\section*{How does the residual column pattern respond?}

An image sensor reads 64 dark rows per frame to calibrate its column offsets. Each dark reading carries 1.5 electrons (e) rms of noise, and there is no frame filtering. How does the residual column pattern change if, one at a time,
\begin{enumerate}
\item the number of dark rows rises to 256;
\item the noise per reading rises to 3 e rms;
\item a recursive frame filter of weight 0.125 is switched on;
\item every column offset doubles and then stays constant?
\end{enumerate}

\subsection*{The result to reason from}

A column has a constant offset $o$, the same in dark and image rows. A dark reading is $o$ plus zero-mean noise of rms value $s$, independent between rows, columns and frames. The mean of $R$ dark rows in frame $n$ is then $o+\eta_n$, where $\eta_n$ has variance $s^2/R$. The filter updates the offset estimate $\hat o_n$ with weight $a$, where $0<a\le 1$ and $a=1$ means no frame filtering:
\begin{equation}
\hat o_n=(1-a)\,\hat o_{n-1}+a\,(o+\eta_n).
\end{equation}
Subtracting $o$ gives the recursion for the error $d_n=\hat o_n-o$:
\begin{equation}
d_n=(1-a)\,d_{n-1}+a\,\eta_n .
\end{equation}
Since $\eta_n$ is independent of $d_{n-1}$, their variances add. In the steady state the variance $E^2$ of $d_n$ repeats from frame to frame:
\begin{equation}
E^2=(1-a)^2E^2+a^2\frac{s^2}{R}
\quad\Rightarrow\quad
E=s\sqrt{\frac{a}{R\,(2-a)}} .
\end{equation}
Subtracting $\hat o_n$ from the image puts the error $-d_n$ on every pixel of the column, so $E$ is the rms residual column pattern. In the starting case $a=1$ and $E=s/\sqrt R$, which is 0.188 e.

\subsection*{Predictions by reasoning}

\textbf{More rows.} Four times as many independent readings halve the error of their mean. The pattern falls by half.

\textbf{More noise.} $E$ is proportional to $s$. Doubling the noise doubles the pattern.

\textbf{Frame filter.} Averaging over frames lowers the pattern. Its size follows from the local exponent of $E$ in $a$:
\begin{equation}
\frac{d\ln E}{d\ln a}=\frac{1}{2-a}.
\end{equation}
This lies between $1/2$ and $1$ for $0<a<1$. Integrating from $a$ up to 1 therefore bounds the reduction:
\begin{equation}
a<\frac{E(a)}{E(1)}<\sqrt a .
\end{equation}
The pattern must fall to between 0.125 and 0.354 of its starting value.

\textbf{Larger offsets.} The offset cancels from the error recursion. The steady pattern does not change.

\subsection*{Check by calculation}

\begin{center}
\begin{tabular}{lcc}
Change & $E$ (e rms) & Ratio to start \\
\hline
None & 0.188 & 1 \\
256 dark rows & 0.0938 & 0.500 \\
Noise of 3 e rms & 0.375 & 2 \\
Filter weight 0.125 & 0.0484 & 0.258 \\
Offsets doubled & 0.188 & 1 \\
\end{tabular}
\end{center}

The signs and sizes agree with the predictions. For the filter, the ratio is
\begin{equation}
\frac{E(a)}{E(1)}=\sqrt{\frac{a}{2-a}},
\end{equation}
and it lies inside the predicted bounds. Without the filter, the same pattern would require $R(2-a)/a$ dark rows per frame, which is 960 rows instead of 64.

The plot below shows this ratio against the filter weight, together with the two bounds; it holds for any fixed $s$ and $R$, and the vertical line marks $a=$ 0.125. Close to $a=1$ the full result follows the lower bound, while for small weights it runs parallel to the upper bound, as the local exponent falls from 1 towards $1/2$.

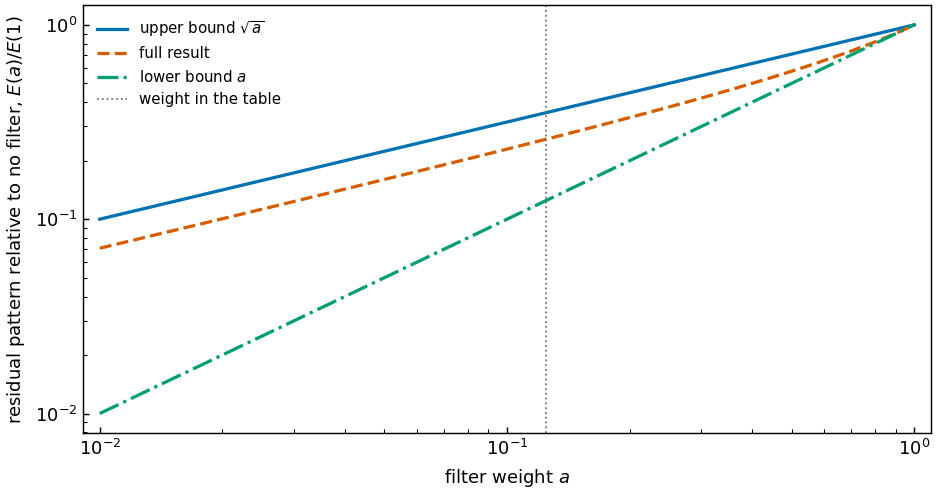

